# Appendix A. Crossover from vacancy to hydrogen doping at an oxide contact

## A.1 Premises and conventions

An oxide semiconductor film lies between a hydrogen-bearing layer on one face and a contact metal on the other. The stack is annealed at temperature $T$ and then cooled. The number densities of conduction electrons, oxygen vacancies and hydrogen donors are $n$, $[V]$ and $[H]$. The elementary charge is $q$ and Boltzmann's constant is $k$. Five premises describe the film during the anneal.

**P1. Reservoirs.** The film is in equilibrium with an oxygen reservoir and a hydrogen reservoir, which are set independently and do not react with each other. Their chemical potentials per molecule are written

$$\mu_X=\mu_X^\circ+kT\ln p_X,\qquad X=\mathrm{O_2},\ \mathrm{H_2},\tag{A1}$$

where $\mu_X^\circ$ belongs to the ideal gas at $T$ and 1 bar. For an ideal-gas reservoir the dimensionless $p_X$ is the partial pressure in bar. For a solid reservoir, such as a nitride or a metal, Eq. (A1) defines $p_X$ as an effective pressure.

**P2. Donors.** Each vacancy carries the charge $+2q$ and each hydrogen donor the charge $+q$. The model contains no other charge states, no vacancy–hydrogen complexes, no acceptors or traps, and no holes.

**P3. Dilution.** The defects do not interact. Vacancies are distributed over equivalent sites of density $M_V$ and hydrogen over equivalent sites of density $M_H$, with $[V]\ll M_V$ and $[H]\ll M_H$.

**P4. Electrons.** The conduction band is parabolic, with edge $E_c$ and effective mass $m^*$, and its occupation is non-degenerate, $n\ll N_c$. Boltzmann statistics with spin degeneracy 2 then relate $n$ to the Fermi level $E_F$:

$$n=N_c\,e^{(E_F-E_c)/kT},\qquad N_c=2\left(\frac{m^*kT}{2\pi\hbar^2}\right)^{3/2}.\tag{A2}$$

**P5. Neutrality.** The film is homogeneous, with flat bands up to both faces, and is electrically neutral:

$$n=2[V]+[H].\tag{A3}$$

## A.2 The two mass-action laws

The film exchanges atoms with the reservoirs through the reactions

$$\mathrm{O_O}\rightleftharpoons V^{2+}+2e^-+\tfrac12\mathrm{O_2},\qquad \tfrac12\mathrm{H_2}\rightleftharpoons \mathrm{H^+}+e^-,$$

where $\mathrm{O_O}$ is an oxygen atom on its regular site. Let $g_V$ and $g_H$ be the standard free energies of these reactions per defect formed. They are defined with the electrons placed at $E_c$, the gases at 1 bar, and the entropy of distributing defects and electrons left out. Both reactions conserve charge, so the electrostatic potential cancels from $g_V$ and $g_H$.

The omitted entropy is added next. For defects of density $c$ on sites of density $M$, counting the arrangements and applying Stirling's formula gives the entropy per volume

$$s=-k\left[c\ln\frac{c}{M}+(M-c)\ln\left(1-\frac{c}{M}\right)\right].$$

Under P3 the second term in the bracket tends to $-c$. The contribution $-Ts$ to the free energy density is therefore $kT\,\phi(c,M)$, with

$$\phi(c,M)=c\left(\ln\frac{c}{M}-1\right),\qquad \frac{\partial\phi}{\partial c}=\ln\frac{c}{M}.$$

By Eq. (A2), adding an electron costs $E_F-E_c=kT\ln(n/N_c)$ beyond the band-edge energy. Integration over the density from zero to $n$ gives $kT\,\phi(n,N_c)$, which has the same form.

Forming a vacancy delivers half an oxygen molecule to its reservoir, and forming a hydrogen donor withdraws half a hydrogen molecule from the other. With Eq. (A1), the free energy of film and reservoirs per film volume, measured from the defect-free state, is

$$\begin{aligned}\omega={}&[V]\left(g_V+\tfrac12kT\ln p_{\mathrm{O_2}}\right)+[H]\left(g_H-\tfrac12kT\ln p_{\mathrm{H_2}}\right)\\&+kT\left\{\phi([V],M_V)+\phi([H],M_H)+\phi(n,N_c)\right\}.\end{aligned}\tag{A4}$$

Equation (A3) leaves $[V]$ and $[H]$ as the independent variables, with $\partial n/\partial[V]=2$ and $\partial n/\partial[H]=1$. Setting the two derivatives of $\omega$ to zero gives

$$\frac{g_V}{kT}+\frac12\ln p_{\mathrm{O_2}}+\ln\frac{[V]}{M_V}+2\ln\frac{n}{N_c}=0,$$

$$\frac{g_H}{kT}-\frac12\ln p_{\mathrm{H_2}}+\ln\frac{[H]}{M_H}+\ln\frac{n}{N_c}=0.$$

Exponentiating the first condition, and twice the second, yields the mass-action laws

$$[V]\,n^2\,p_{\mathrm{O_2}}^{1/2}=K_V,\qquad K_V=M_VN_c^2\,e^{-g_V/kT},\tag{A5}$$

$$\frac{[H]^2n^2}{p_{\mathrm{H_2}}}=K_H,\qquad K_H=M_H^2N_c^2\,e^{-2g_H/kT}.\tag{A6}$$

Thus $K_V$ refers to one vacancy and has the dimension of a density cubed. The constant $K_H$ refers to one hydrogen molecule, hence to two donors, and has the dimension of a density to the fourth power.

The matrix of second derivatives of $\omega/kT$ has the diagonal entries $1/[V]+4/n$ and $1/[H]+1/n$ and the off-diagonal entry $2/n$. Its determinant is

$$\frac{1}{[V][H]}+\frac{1}{[V]\,n}+\frac{4}{[H]\,n}>0.$$

Since the diagonal entries are positive as well, $\omega$ is strictly convex, and a solution of Eqs. (A3), (A5) and (A6) is its minimum.

## A.3 The cubic equation for the electron density

Solving Eqs. (A5) and (A6) for the defect densities and inserting them in Eq. (A3) gives

$$n=\frac{2K_V\,p_{\mathrm{O_2}}^{-1/2}}{n^2}+\frac{\sqrt{K_Hp_{\mathrm{H_2}}}}{n}.$$

Multiplication by $n^2$ produces the central result,

$$\boxed{\,n^3-\sqrt{K_Hp_{\mathrm{H_2}}}\;n-2K_V\,p_{\mathrm{O_2}}^{-1/2}=0\,}\tag{A7}$$

Dropping the hydrogen term or the vacancy term defines the electron density that each donor would produce alone:

$$n_V=(2K_V)^{1/3}p_{\mathrm{O_2}}^{-1/6},\qquad n_H=\left(K_Hp_{\mathrm{H_2}}\right)^{1/4}.\tag{A8}$$

In these terms Eq. (A7), divided by $n^3$, reads

$$\left(\frac{n_H}{n}\right)^2+\left(\frac{n_V}{n}\right)^3=1.\tag{A9}$$

The first term equals $[H]/n$ and the second equals $2[V]/n$. They are the shares of the electrons supplied by the two donors.

The left side of Eq. (A9) falls strictly from infinity to zero as $n$ runs through the positive numbers, so there is one positive root and no other. Each term is smaller than 1 at the root, so $n$ exceeds both $n_V$ and $n_H$. At the trial value $n=n_V+n_H$ the left side is $a^2+(1-a)^3$ with $a=n_H/(n_V+n_H)$. This is less than $a+(1-a)=1$, so the root lies below the trial value:

$$\max(n_V,n_H)<n<n_V+n_H.\tag{A10}$$

The two sources together therefore give fewer electrons than the sum of what they give separately.

## A.4 Closed solution and limits

With the scaled density $y=n/n_V$ and the control parameter $r=(n_H/n_V)^2$, Eq. (A7) becomes

$$y^3-ry-1=0,\qquad r=\frac{\sqrt{K_H}}{(2K_V)^{2/3}}\;p_{\mathrm{H_2}}^{1/2}\,p_{\mathrm{O_2}}^{1/3}.\tag{A11}$$

The substitution $y=u+r/(3u)$ turns $y^3-ry$ into $u^3+r^3/(27u^3)$. Equation (A11) is then the quadratic $u^6-u^3+r^3/27=0$ in $u^3$, whose roots are real for $r^3\le27/4$. Taking the larger one gives

$$y=u+\frac{r}{3u},\qquad u=\left(\frac12+\sqrt{\frac14-\frac{r^3}{27}}\right)^{1/3}.\tag{A12}$$

For $r^3\ge27/4$, put $y=2\sqrt{r/3}\,\cos\theta$. The identity $4\cos^3\theta-3\cos\theta=\cos3\theta$ reduces Eq. (A11) to $2(r/3)^{3/2}\cos3\theta=1$, so that

$$y=2\sqrt{\frac r3}\,\cos\left\{\frac13\arccos\left[\frac12\left(\frac3r\right)^{3/2}\right]\right\}.\tag{A13}$$

Both expressions are positive in their ranges and hence represent the root found in Section A.3. They join at $y=2^{2/3}$.

**Vacancy limit.** For $r\ll1$, insert $y=1+\delta$ in Eq. (A11). The first-order terms give $3\delta=r$, and $y=1+r/3$ leaves a residual of $r^3/27$ in the equation. Hence

$$n=n_V\left[1+\frac r3+O(r^3)\right],\qquad n\to n_V\propto p_{\mathrm{O_2}}^{-1/6}.\tag{A14}$$

**Hydrogen limit.** For $r\gg1$, put $z=n/n_H$, which obeys $z^3-z=r^{-3/2}$. With $z=1+\delta$ the first-order terms give $2\delta=r^{-3/2}$, and

$$n=n_H\left[1+\frac{1}{2r^{3/2}}+O(r^{-3})\right],\qquad n\to n_H\propto p_{\mathrm{H_2}}^{1/4}.\tag{A15}$$

## A.5 Position and width of the crossover

Let $f=[H]/n$ be the hydrogen share of the electrons. Equation (A9) states that $f=r/y^2$ and $1-f=1/y^3$. Solving for $y$ and $r$ gives the whole solution in parametric form:

$$y=(1-f)^{-1/3},\qquad r=\frac{f}{(1-f)^{2/3}}.\tag{A16}$$

Both quantities increase strictly with $f$. At fixed oxygen pressure, raising the hydrogen pressure therefore raises $n$ and carries $f$ continuously from 0 to 1.

We define the crossover by equal shares, $f=1/2$, which means $[H]=2[V]$. There $r=2^{-1/3}$ and $n=2^{1/3}n_V=2^{1/2}n_H$. The sum $n_V+n_H$ exceeds the true density at this point by the factor $2^{-1/3}+2^{-1/2}$, or 1.50. Squaring $r=2^{-1/3}$ gives $K_Hp_{\mathrm{H_2}}=2^{-2/3}n_V^4$, so the crossover pressure is

$$p_{\mathrm{H_2}}^*=\frac{1}{K_H}\left(\frac{2K_V^2}{p_{\mathrm{O_2}}}\right)^{2/3}=\left(\frac{2M_V^2N_c}{M_H^3\,p_{\mathrm{O_2}}}\right)^{2/3}\exp\left(\frac{6g_H-4g_V}{3kT}\right).\tag{A17}$$

In a plane with $\ln p_{\mathrm{O_2}}$ as abscissa and $\ln p_{\mathrm{H_2}}$ as ordinate, the boundary between the regimes is a straight line of slope $-2/3$. A contact metal that imposes a lower oxygen pressure moves the crossover to a higher hydrogen pressure.

Because $r^2$ is proportional to $p_{\mathrm{H_2}}$ at fixed $p_{\mathrm{O_2}}$ and $T$, Eq. (A16) also gives

$$\frac{p_{\mathrm{H_2}}}{p_{\mathrm{H_2}}^*}=\frac{2^{2/3}f^2}{(1-f)^{4/3}}.\tag{A18}$$

Going from $f=1/10$ to $f=9/10$ multiplies $f^2$ by $9^2$ and $(1-f)^{-4/3}$ by $9^{4/3}$. The hydrogen pressure must rise by $9^{10/3}$, which is 3.18 decades. This width contains neither equilibrium constant and is independent of temperature.

The local pressure exponents follow from differentiating Eq. (A9) at fixed $T$:

$$2f\,(d\ln n_H-d\ln n)+3(1-f)\,(d\ln n_V-d\ln n)=0.$$

Equation (A8) supplies $d\ln n_H=\tfrac14\,d\ln p_{\mathrm{H_2}}$ and $d\ln n_V=-\tfrac16\,d\ln p_{\mathrm{O_2}}$. The terms in $d\ln n$ collect to $-(3-f)\,d\ln n$, and therefore

$$s_H\equiv\frac{\partial\ln n}{\partial\ln p_{\mathrm{H_2}}}=\frac{f}{2(3-f)},\qquad s_O\equiv\frac{\partial\ln n}{\partial\ln p_{\mathrm{O_2}}}=-\frac{1-f}{2(3-f)}.\tag{A19}$$

The pair $(s_H,s_O)$ runs from $(0,-1/6)$ in the vacancy limit through $(1/10,-1/10)$ at the crossover to $(1/4,0)$ in the hydrogen limit. It satisfies $4s_H-6s_O=1$ for every $f$.

The two donors are coupled through the Fermi level. Without hydrogen the vacancy density is $[V]_0=n_V/2$. By Eq. (A2), adding hydrogen at fixed $p_{\mathrm{O_2}}$ raises the Fermi level by $\Delta E_F=kT\ln y$. Each vacancy releases two electrons, so its formation costs $2\Delta E_F$ more, and Eq. (A5) gives

$$\frac{[V]}{[V]_0}=e^{-2\Delta E_F/kT}=\frac{1}{y^2}=(1-f)^{2/3}.\tag{A20}$$

Hydrogen thus lowers the equilibrium vacancy density without binding to vacancies. In the hydrogen limit $[V]$ falls as $p_{\mathrm{H_2}}^{-1/2}$.

## A.6 Consequence for the contact

Two further premises connect the annealed state with the contact resistance.

**P6. Freezing.** Cooling leaves $[V]$ and $[H]$ unchanged and the donors ionised. By Eq. (A3), $n$ keeps its value from the anneal.

**P7. Transport.** The electron mobility $\mu_n$ and the specific contact resistivity $\rho_c$ are constants, independent of $n$. The metal is an equipotential of length $L$ and width $W$. The film, of thickness $t$, is treated as a sheet whose potential varies along the contact and is uniform across the thickness.

The sheet resistance is $R_s=1/(qn\mu_nt)$. Let $x$ run from the edge where the current enters, $x=0$, to the far edge, $x=L$. Let $U(x)$ be the film potential relative to the metal and $J(x)$ the film current per width. Ohm's law in the film and current conservation at the interface require

$$\frac{dU}{dx}=-R_sJ,\qquad \frac{dJ}{dx}=-\frac{U}{\rho_c}.$$

Eliminating $U$ gives $J''=J/L_T^2$, with the transfer length $L_T=\sqrt{\rho_c/R_s}$. The solution with $J(0)=J_0$ and $J(L)=0$ is

$$J(x)=J_0\,\frac{\sinh[(L-x)/L_T]}{\sinh(L/L_T)}.$$

The contact resistance is $R_c=U(0)/(J_0W)$ with $U=-\rho_cJ'$, so that

$$L_T=\sqrt{\rho_c\,qn\mu_nt},\qquad R_cW=\sqrt{\rho_cR_s}\,\coth\frac{L}{L_T}.\tag{A21}$$

For $L\gg L_T$ the hyperbolic cotangent tends to 1 and $R_cW\propto n^{-1/2}$. The pressure exponents of $R_cW$ are then $-s_H/2$ and $-s_O/2$. Under P1–P7, the resistance of a long contact changes from $R_cW\propto p_{\mathrm{O_2}}^{1/12}$ in the vacancy limit to $R_cW\propto p_{\mathrm{H_2}}^{-1/8}$ in the hydrogen limit.

## A.7 Illustration: In–Ga–Zn oxide next to hydrogen-rich SiN

Consider a model In–Ga–Zn oxide film of thickness 20 nm on a hydrogen-rich SiN layer, under a contact of length 10 µm, annealed at 600 K. All parameters in the following table are assumed, and the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Effective mass $m^*/m_e$, with $m_e$ the free-electron mass | 0.3 |
| Vacancy site density $M_V$ | 5 × 10²² cm⁻³ |
| Hydrogen site density $M_H$ | 5 × 10²² cm⁻³ |
| Vacancy reaction free energy $g_V$ | 3.8 eV |
| Hydrogen reaction free energy $g_H$ | 0.7 eV |
| Effective $p_{\mathrm{O_2}}$ imposed by the metal | 10⁻⁴⁰ |
| Effective $p_{\mathrm{H_2}}$ imposed by the SiN | 0.1 |
| Mobility $\mu_n$ after cooling | 10 cm²/(V s) |
| Contact resistivity $\rho_c$ after cooling | 0.01 Ω cm² |

At the anneal temperature $kT$ is 51.7 meV, and Eq. (A2) gives $N_c$ = 1.17 × 10¹⁹ cm⁻³. Equations (A5) and (A6) give $K_V$ = 8.20 × 10²⁸ cm⁻⁹ and $K_H$ = 5.92 × 10⁷¹ cm⁻¹². Vacancies alone would supply $n_V$ = 2.54 × 10¹⁶ cm⁻³, and Eq. (A17) places the crossover at $p_{\mathrm{H_2}}^*$ = 4.44 × 10⁻⁷.

The next table follows the film from a hydrogen-poor reference state in the first row, through the crossover in the third, to equilibrium with the SiN in the last. The electron density comes from Eq. (A12) in the first three rows and from Eq. (A13) in the other two. The remaining columns follow from Eqs. (A16), (A20) and (A21).

| $p_{\mathrm{H_2}}$ | $f$ | $n$ (cm⁻³) | $[V]$ (cm⁻³) | $L_T$ (µm) | $R_cW$ (Ω cm) |
|---|---|---|---|---|---|
| 10⁻¹⁰ | 0.0118 | 2.55 × 10¹⁶ | 1.26 × 10¹⁶ | 0.286 | 350 |
| 10⁻⁸ | 0.1102 | 2.64 × 10¹⁶ | 1.18 × 10¹⁶ | 0.291 | 344 |
| 4.44 × 10⁻⁷ | 0.5000 | 3.20 × 10¹⁶ | 8.00 × 10¹⁵ | 0.320 | 312 |
| 10⁻⁴ | 0.9765 | 8.88 × 10¹⁶ | 1.04 × 10¹⁵ | 0.533 | 188 |
| 0.1 | 0.9999 | 4.93 × 10¹⁷ | 3.37 × 10¹³ | 1.26 | 79.5 |

Over these rows the largest value of $n/N_c$ is 0.042, in keeping with P4. The largest site fractions are $[V]/M_V$ = 2.5 × 10⁻⁷ and $[H]/M_H$ = 9.9 × 10⁻⁶, in keeping with P3. The ratio $t/L_T$ is at most 0.070, so the film is thin on the scale over which its potential varies. The ratio $L/L_T$ is at least 8.0, so the contact is long.

The electron density leaves the vacancy plateau $n_V$ near $p_{\mathrm{H_2}}^*$ and joins the hydrogen line $n_H\propto p_{\mathrm{H_2}}^{1/4}$, as the figure shows for the root of Eq. (A7) at $T$ = 600 K and $p_{\mathrm{O_2}}$ = 10⁻⁴⁰. In keeping with Eq. (A10), the root lies above both limits and below their sum, which overestimates it by a factor of 1.50 at the crossover.

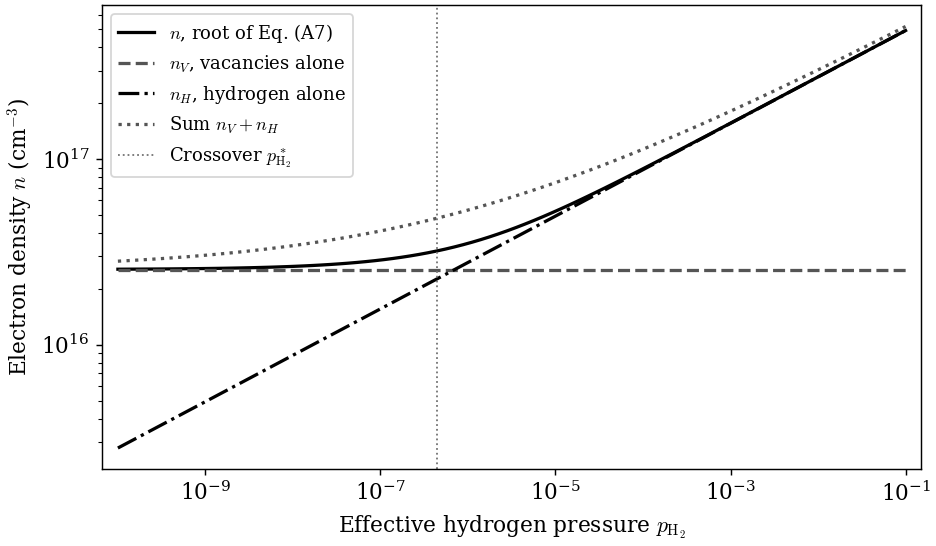

The SiN holds the film 5.4 decades above the crossover pressure. The hydrogen limit gives $n_H$ = 4.93 × 10¹⁷ cm⁻³ there, within one part in a thousand of the full root. Relative to the hydrogen-free film, the Fermi level during the anneal is higher by 153 meV and the vacancy density is lower by a factor of 377.

From the first row to the last, the oxygen exponent $s_O$ changes from −0.165 to −3.4 × 10⁻⁵, and the hydrogen exponent $s_H$ from 0.0020 to 0.250. Control of the electron density has passed from the oxygen reservoir at the metal to the hydrogen reservoir in the nitride. The electron density rises by a factor of 19.3, which lengthens the transfer length and lowers the contact resistance of the model by the same factor of 4.40.